## Why does kick-out give substitutional platinum a diffusivity proportional to $1/C_s^2$?

I am modelling platinum in silicon at 850 °C. Interstitial platinum $A_i$ becomes substitutional platinum $A_s$ by pushing a silicon atom off its site, which creates a self-interstitial $I$:

$$A_i \rightleftharpoons A_s + I .$$

I assume that $A_i$ is at its solubility everywhere and that the outdiffusion of $I$ limits the conversion. $A_s$ itself does not jump. How can it then obey a diffusion equation, why does its diffusivity contain the inverse square of its own concentration, and which conditions does this need?

## Answer

The diffusivity is that of the self-interstitials in disguise. Each new $A_s$ comes with one $I$, which has to leave, and the reaction equilibrium ties the concentration of $I$ to that of $A_s$. The result is

$$\boxed{D_{\rm eff}=\frac{D_I C_I^{\rm eq}}{C_s^{\rm eq}}\left(\frac{C_s^{\rm eq}}{C_s}\right)^2,\qquad C_I\ll C_s}$$

### Premises and notation

$C_A$, $C_s$ and $C_I$ are the concentrations of $A_i$, $A_s$ and $I$. The superscript "eq" marks their values in equilibrium with the surfaces at the annealing temperature. $D_A$ and $D_I$ are the diffusivities of $A_i$ and $I$ as free species. I assume:

1. The temperature is constant, diffusion runs along $x$, and $D_A$ and $D_I$ are constant.
2. $A_s$ is immobile and changes its concentration through the kick-out reaction alone.
3. The crystal has no internal sinks or sources of $I$, and vacancies take no part. Self-interstitials disappear at the surfaces, where $C_I=C_I^{\rm eq}$.
4. The reaction is fast enough for local equilibrium. All species are dilute, so the law of mass action holds with concentrations, and the density of silicon lattice atoms is constant. Electric fields and changes of charge state are left out.
5. Interstitial platinum is supplied so readily that $C_A=C_A^{\rm eq}$ everywhere.

### Step 1: equilibrium ties $C_I$ to $C_s$

The law of mass action states that $C_sC_I/C_A$ has the same value at each point as in full equilibrium:

$$\frac{C_sC_I}{C_A}=\frac{C_s^{\rm eq}C_I^{\rm eq}}{C_A^{\rm eq}} .$$

With $C_A=C_A^{\rm eq}$ this becomes

$$C_I=\frac{C_I^{\rm eq}C_s^{\rm eq}}{C_s}. \tag{1}$$

Where $C_s<C_s^{\rm eq}$, it follows that $C_I>C_I^{\rm eq}$. A region still short of substitutional platinum is therefore supersaturated with self-interstitials, and these flow towards the surfaces.

### Step 2: count the self-interstitials

Let $G$ be the net forward reaction rate per volume. One event makes one $A_s$ and one $I$, so

$$\frac{\partial C_s}{\partial t}=G,\qquad
\frac{\partial C_I}{\partial t}=D_I\frac{\partial^2C_I}{\partial x^2}+G .$$

Subtracting the second equation from the first removes the unknown rate:

$$\frac{\partial (C_s-C_I)}{\partial t}=-D_I\frac{\partial^2C_I}{\partial x^2}. \tag{2}$$

### Step 3: write everything in terms of $C_s$

Differentiating (1) gives

$$\frac{\partial C_I}{\partial x}=-\frac{C_I^{\rm eq}C_s^{\rm eq}}{C_s^2}\frac{\partial C_s}{\partial x},\qquad
\frac{\partial C_I}{\partial t}=-\frac{C_I}{C_s}\frac{\partial C_s}{\partial t}.$$

In the second relation, $C_I^{\rm eq}C_s^{\rm eq}/C_s^2$ has been written as $C_I/C_s$. Equation (2) turns into

$$\left(1+\frac{C_I}{C_s}\right)\frac{\partial C_s}{\partial t}
=\frac{\partial}{\partial x}\left(\frac{D_IC_I^{\rm eq}C_s^{\rm eq}}{C_s^2}\frac{\partial C_s}{\partial x}\right). \tag{3}$$

The two minus signs, one from (2) and one from the slope of (1), have cancelled, so the coefficient is positive.

### Step 4: use $C_I\ll C_s$

The term $C_I/C_s$ on the left of (3) describes self-interstitials stored in the crystal. For $C_I\ll C_s$ it drops out against 1, and

$$\frac{\partial C_s}{\partial t}=\frac{\partial}{\partial x}\left(D_{\rm eff}\frac{\partial C_s}{\partial x}\right),\qquad
D_{\rm eff}=\frac{D_IC_I^{\rm eq}C_s^{\rm eq}}{C_s^2}=D_I\frac{C_I}{C_s}. \tag{4}$$

This is the boxed result. By (1), the condition $C_I\ll C_s$ means $C_s\gg\sqrt{C_I^{\rm eq}C_s^{\rm eq}}$.

The last form in (4) explains the square. One power of $1/C_s$ comes from the supersaturation $C_I\propto 1/C_s$. The other arises because a given relative change of $C_s$ requires a number of departing self-interstitials proportional to $C_s$.

The effective platinum flux is $-D_{\rm eff}\,\partial C_s/\partial x=D_I\,\partial C_I/\partial x$, which is the self-interstitial flux with its sign reversed. Self-interstitials going out thus appear as platinum going in, although no $A_s$ has moved.

### Step 5: when is $A_i$ supplied readily enough?

Premise 5 can be tested by giving $A_i$ a finite diffusivity. Its balance is

$$\frac{\partial C_A}{\partial t}=D_A\frac{\partial^2C_A}{\partial x^2}-G .$$

Take a uniform state with $C_A=C_A^{\rm eq}$ that satisfies (1), and add small ripples $a$, $s$ and $i$ to $C_A$, $C_s$ and $C_I$, all proportional to $e^{-qt}\cos kx$. In the uniform state $G=0$; let $g$ be the ripple of $G$. The three balances give

$$a=-\frac{g}{D_Ak^2-q},\qquad s=-\frac{g}{q},\qquad i=\frac{g}{D_Ik^2-q}.$$

Linearised mass action reads $a/C_A^{\rm eq}=s/C_s+i/C_I$. Inserting the ripples and dividing by $-g$ yields

$$\frac{1}{C_sq}=\frac{1}{C_I(D_Ik^2-q)}+\frac{1}{C_A^{\rm eq}(D_Ak^2-q)}. \tag{5}$$

Equation (4) predicts $q=D_{\rm eff}k^2$. To measure the departure from it, set $q=p\,D_{\rm eff}k^2$ and define

$$r=\frac{C_I}{C_s},\qquad \gamma=\frac{D_IC_I}{D_AC_A^{\rm eq}} .$$

Multiplying (5) by $D_IC_Ik^2$ gives

$$\frac1p=\frac{1}{1-pr}+\frac{\gamma}{1-pr\,D_I/D_A}. \tag{6}$$

For small $r$ and $\gamma$ at fixed $D_I/D_A$, the root that stays finite is $p=1/(1+r+\gamma)$ to first order. It tends to 1, which confirms (4), including its prefactor, for small ripples. It also separates the two conditions:

- $r\ll1$: few self-interstitials are stored compared with substitutional platinum.
- $\gamma\ll1$: interstitial platinum can be delivered more readily than self-interstitials can be removed. This is the interstitial-controlled regime of the question.

### Numerical illustration

Consider a model of platinum in silicon at 850 °C. The temperature enters through the following parameters, all of which are assumed:

| Parameter | Assumed value |
|---|---|
| $D_I$ | 5 × 10⁻⁷ cm²/s |
| $C_I^{\rm eq}$ | 2 × 10⁹ cm⁻³ |
| $C_s^{\rm eq}$ | 10¹⁶ cm⁻³ |
| $D_A$ | 10⁻⁵ cm²/s |
| $C_A^{\rm eq}$ | 10¹² cm⁻³ |

Equations (1) and (4) then give, at two chosen concentrations and at the solubility:

| $C_s$ (cm⁻³) | $C_I$ (cm⁻³) | $r$ | $\gamma$ | $D_{\rm eff}$ (cm²/s) |
|---|---|---|---|---|
| 10¹⁴ | 2.00 × 10¹¹ | 0.00200 | 0.0100 | 1.00 × 10⁻⁹ |
| 10¹⁵ | 2.00 × 10¹⁰ | 2.00 × 10⁻⁵ | 0.00100 | 1.00 × 10⁻¹¹ |
| 10¹⁶ | 2 × 10⁹ | 2.00 × 10⁻⁷ | 1.00 × 10⁻⁴ | 1.00 × 10⁻¹³ |

From the second row to the first, $C_s$ falls by a factor of 10 and $D_{\rm eff}$ rises by a factor of 100, as the inverse square requires.

The first row has the largest $r$ and $\gamma$ of the three. There, the root of (6) is $p=$ 0.9882, so storage of self-interstitials and finite supply of $A_i$ together slow the decay of a small ripple by 1.18 percent relative to (4). The concentration $\sqrt{C_I^{\rm eq}C_s^{\rm eq}}$, which $C_s$ must greatly exceed, is 4.47 × 10¹² cm⁻³ in this model.

The plot below compares $q/k^2$ for a small ripple according to (4) and (6) as the uniform concentration $C_s$ varies, with $D_I$, $D_A$ and the three equilibrium concentrations fixed at their assumed values. At high $C_s$ the curves coincide and follow the inverse square. Towards low $C_s$ they separate around $\sqrt{C_I^{\rm eq}C_s^{\rm eq}}$: the full result levels off just below $D_I$, while (4) continues to rise.

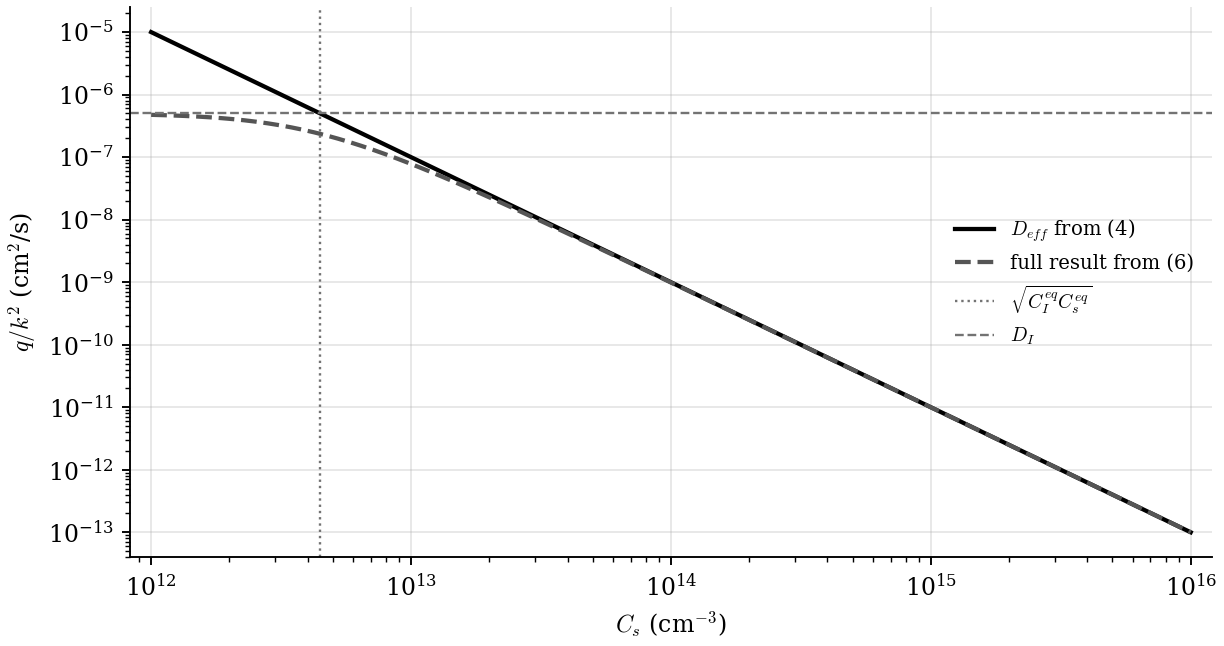

